## Can alloying turn a Ge dome back into a pyramid?

**Question.** I have Ge domes on Si(001) that intermix with the substrate at 600 °C. An island keeps all its Ge and takes up Si, so it gets bigger. A larger volume should favour the dome, but dilution lowers the misfit, which should favour the pyramid. Which effect wins, and at what Ge fraction does the dome become a pyramid again?

**Answer.** Dilution wins. Let $V_1$ be the volume at which pyramid and dome have equal free energy in pure Ge. An island that holds a fixed Ge volume $V_G$ and starts as a dome enters the pyramid field when its Ge fraction $x$ satisfies

$$x<x_c=\left(\frac{V_1}{V_G}\right)^{1/5}.$$

The reason is that the island volume grows as $x^{-1}$, while the volume needed to stabilise a dome grows as $x^{-6}$. The derivation follows.

### Premises and conventions

1. The island is a coherent, uniform alloy $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ with $0<x\le 1$. It is isolated and sits on the planar (001) surface of a Si half-space.
2. It can take two shapes, pyramid (P) and dome (D). Each shape keeps its proportions when its size changes.
3. Linear elasticity holds, with elastic constants independent of $x$. The misfit relative to Si follows Vegard's law, $\varepsilon=\varepsilon_1x$, where $\varepsilon_1$ is the misfit of pure Ge.
4. Surface and interface free energies per area do not depend on $x$, strain or island size. Edge energies are left out.
5. Si and Ge atoms occupy equal volumes, so $x$ is also the volume fraction of Ge. No Ge leaves or enters the island.
6. At given $V$ and $x$ the island adopts the shape of lower free energy. The "pyramid field" is the region of the $(x,V)$ plane where that shape is P.

Differences are taken as dome minus pyramid, so a negative $\Delta F$ means that the dome is favoured.

### Step 1: the surface term

For a shape $s$ of volume $V$, every length is proportional to $V^{1/3}$. Facet $j$ therefore has area $\alpha_{sj}V^{2/3}$ and the base has area $\beta_sV^{2/3}$, with pure numbers $\alpha_{sj}$ and $\beta_s$. The island creates facets of free energy $\gamma_j$ per area, creates an interface of free energy $\gamma_i$, and covers a flat surface of free energy $\gamma_0$. The net cost is

$$F_s^{\rm surf}=\Big[\sum_j\gamma_j\alpha_{sj}+(\gamma_i-\gamma_0)\beta_s\Big]V^{2/3}\equiv a_sV^{2/3}.$$

By premise 4, $a_s$ does not depend on $x$.

### Step 2: the elastic term

Take first a flat coherent layer as the reference. Its in-plane strains are $\varepsilon_{xx}=\varepsilon_{yy}=-\varepsilon$ and its top is free, so

$$\sigma_{zz}=C_{11}\varepsilon_{zz}-2C_{12}\varepsilon=0
\quad\Rightarrow\quad \varepsilon_{zz}=\frac{2C_{12}}{C_{11}}\,\varepsilon .$$

The in-plane stress is then

$$\sigma_{xx}=\sigma_{yy}=-(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=-M\varepsilon,
\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The energy density is half the sum of stress times strain. The two in-plane directions contribute equally and the normal direction contributes nothing, which gives $M\varepsilon^2$.

An island can lower this energy by deforming at its free facets and by straining the substrate. The displacement $\mathbf u$ from the reference state solves a linear problem whose source is proportional to $\varepsilon$. The only length in that problem is $\ell=V^{1/3}$, because the substrate is a half-space. Hence

$$\mathbf u(\mathbf r)=\varepsilon\,\ell\,\mathbf U_s(\mathbf r/\ell),$$

where $\mathbf U_s$ depends on the shape and the elastic constants. Differentiating removes the factor $\ell$, so the strains are $\varepsilon$ times a function of $\mathbf r/\ell$. The energy density is quadratic in strain and carries $\varepsilon^2$. Integration over space supplies $\ell^3=V$. The total elastic energy of island and substrate can therefore be written

$$F_s^{\rm el}=(1-f_s)\,M\varepsilon_1^2x^2V .$$

The number $f_s$ is the relaxed fraction of the reference energy. It depends on the shape, but not on $V$ or $x$.

### Step 3: the free-energy difference

Collect everything that is the same for both shapes in $F_0(V,x)$. This includes the unrelaxed energy $M\varepsilon_1^2x^2V$, the free energy of mixing of the uniform alloy, and the cost of taking Si from the substrate. Then

$$F_s(V,x)=F_0(V,x)+a_sV^{2/3}-f_sM\varepsilon_1^2x^2V .$$

Subtracting the pyramid from the dome at the same $V$ and $x$ cancels $F_0$:

$$\Delta F=A\,V^{2/3}-B\,x^2V,\qquad
A=a_D-a_P,\qquad B=(f_D-f_P)M\varepsilon_1^2 .$$

I now add the premise that the dome costs more surface free energy and relaxes more strain, so that $A>0$ and $B>0$.

### Step 4: the transition volume

Factor the difference:

$$\Delta F=V^{2/3}\left(A-Bx^2V^{1/3}\right).$$

The prefactor is positive, so the bracket sets the sign. The dome is favoured when $V^{1/3}>A/(Bx^2)$, that is, when $V$ exceeds

$$V_t(x)=V_1x^{-6},\qquad V_1=\left(\frac{A}{B}\right)^3 .$$

The sixth power arises in two stages. The misfit energy brings $x^2$, and the competition between $V^{2/3}$ and $V$ fixes $V^{1/3}$, which has to be cubed.

### Step 5: follow one island as it takes up Si

Conservation of Ge gives $xV=V_G$, so $V=V_G/x$. Compare this volume with the threshold at the same composition:

$$\frac{V}{V_t}=\frac{V_G/x}{V_1x^{-6}}=\frac{V_G}{V_1}\,x^5 .$$

The island is in the pyramid field when this ratio is below 1:

$$\boxed{\,x<x_c=\left(\frac{V_1}{V_G}\right)^{1/5}}$$

If the island starts as pure Ge, being a dome means $V_G>V_1$, and therefore $x_c<1$. If it starts at another composition $x_0$, being a dome means $(V_G/V_1)x_0^5>1$, or $x_0>x_c$. In both cases the transition lies ahead of the island as $x$ falls.

At the transition the total volume is $V_c=V_G/x_c$, which is larger than $V_G$. The island returns to the pyramid field while growing.

### Step 6: there is one crossing, and its sharpness can be found

Insert $V=V_G/x$ into the free-energy difference:

$$\Delta F(x)=A\,V_G^{2/3}x^{-2/3}-B\,V_G\,x .$$

Its derivative is

$$\frac{d\Delta F}{dx}=-\frac23A\,V_G^{2/3}x^{-5/3}-B\,V_G<0 .$$

So $\Delta F$ rises steadily as the island is diluted and passes through zero once. At the zero, $A V_G^{2/3}x_c^{-5/3}=BV_G$, and the slope becomes

$$\left.\frac{d\Delta F}{dx}\right|_{x_c}=-\frac53BV_G .$$

This is where temperature enters explicitly. Treat P and D as two states in thermal equilibrium with equal prefactors, so that their probabilities have the ratio $p_P/p_D=\exp(\Delta F/k_BT)$. To first order, the change in composition that shifts $\Delta F$ by $k_BT$ is

$$\delta x=\frac{3k_BT}{5BV_G}.$$

The position $x_c$ depends on temperature through the values of $A$ and $B$ alone, since the mixing free energy has cancelled.

### What if the total volume stayed fixed?

Suppose that each Si atom entering the island replaced a Ge atom leaving it. Then $V$ would stay at its initial value. For an initially pure Ge island that value is $V_G$, and the condition $V_G<V_1x^{-6}$ gives

$$x<x_f=\left(\frac{V_1}{V_G}\right)^{1/6}.$$

Since $V_1/V_G<1$, the smaller exponent gives the larger number: $x_f>x_c$. An island that retains its Ge must be diluted further, because its added volume partly offsets the loss of misfit.

### Numbers for a model island at 600 °C

For Ge I use the compiled values $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (Råsander 2015), taken to apply at this temperature. They give $M$ = 141.3 GPa.

The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| misfit of pure Ge, $\varepsilon_1$ | 0.04 |
| relaxed fraction, pyramid, $f_P$ | 0.25 |
| relaxed fraction, dome, $f_D$ | 0.5 |
| surface coefficient, pyramid, $a_P$ | 0.5 J/m² |
| surface coefficient, dome, $a_D$ | 1.5 J/m² |

These give $A$ = 1 J/m² and $B$ = 5.65 × 10⁷ J/m³. The length $A/B$ is 17.7 nm, and its cube is $V_1$ = 5540 nm³.

Let the island contain a Ge volume $V_G$ = 20000 nm³ and start as pure Ge. Because $V_G>V_1$, it starts as a dome. The result of step 5 gives

$x_c$ = (5540 / 20000)$^{1/5}$ = 0.774.

At that point the island volume is $V_c$ = 2.59 × 10⁴ nm³, of which 5850 nm³ is Si. The table follows the island through the transition:

| $x$ | $V$ (nm³) | $V_t$ (nm³) | $\Delta F$ (eV) | Favoured shape |
|---|---|---|---|---|
| 1 | 20000 | 5540 | −2460 | dome |
| 0.774 | 2.59 × 10⁴ | 2.59 × 10⁴ | 0 | equal |
| 0.6 | 3.33 × 10⁴ | 1.19 × 10⁵ | 2230 | pyramid |

The thermal width is $\delta x$ = 6.4 × 10⁻⁶, which is less than a thousandth of $x_c$. For comparison, exchange at fixed total volume would put the boundary at $x_f$ = 0.807.

So this model dome re-enters the pyramid field once its Ge fraction falls below 0.774, even though its volume has by then increased by a factor of 1.29. The figures belong to the model with the assumed parameters above.

As $x$ falls, the threshold $V_t$ climbs far more steeply than the volume $V_G/x$ of the island that keeps its Ge, and overtakes it at $x_c$ = 0.774. Both volumes are plotted against the Ge fraction for $V_G$ = 20000 nm³ and $V_1$ = 5540 nm³, with the pyramid field lying below the threshold curve. The horizontal line, for exchange at fixed total volume, meets the threshold at the higher Ge fraction $x_f$ = 0.807.

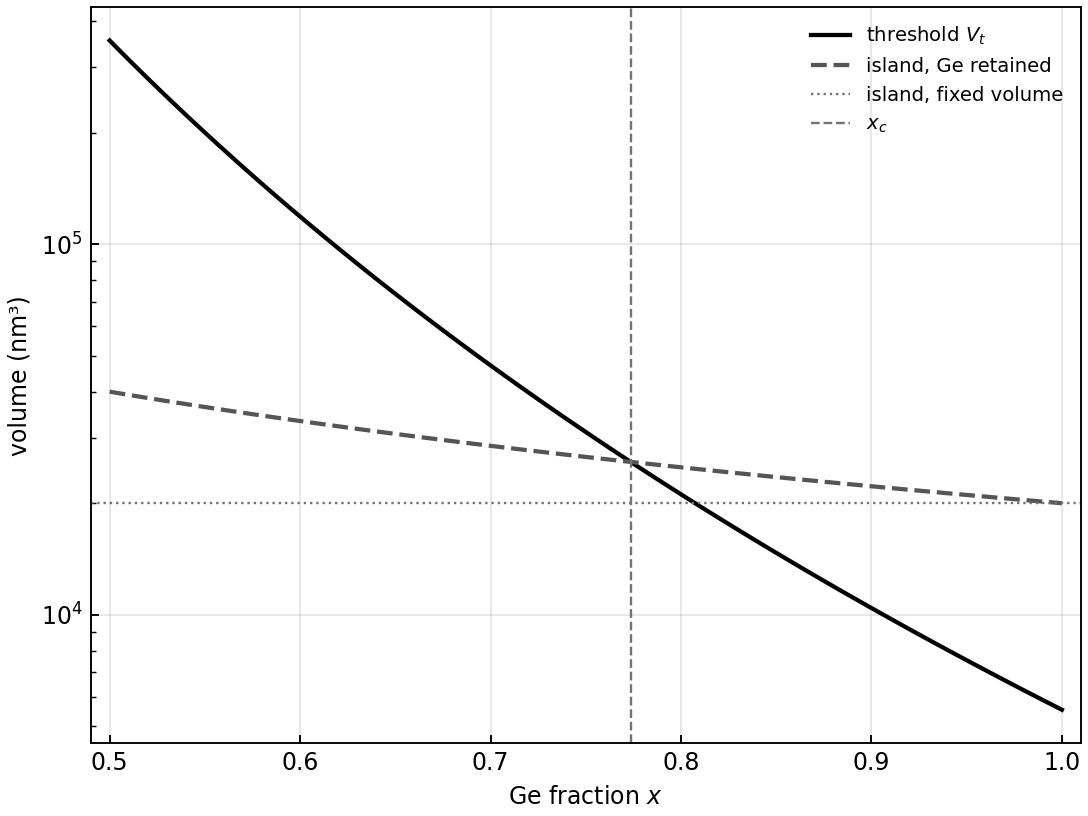

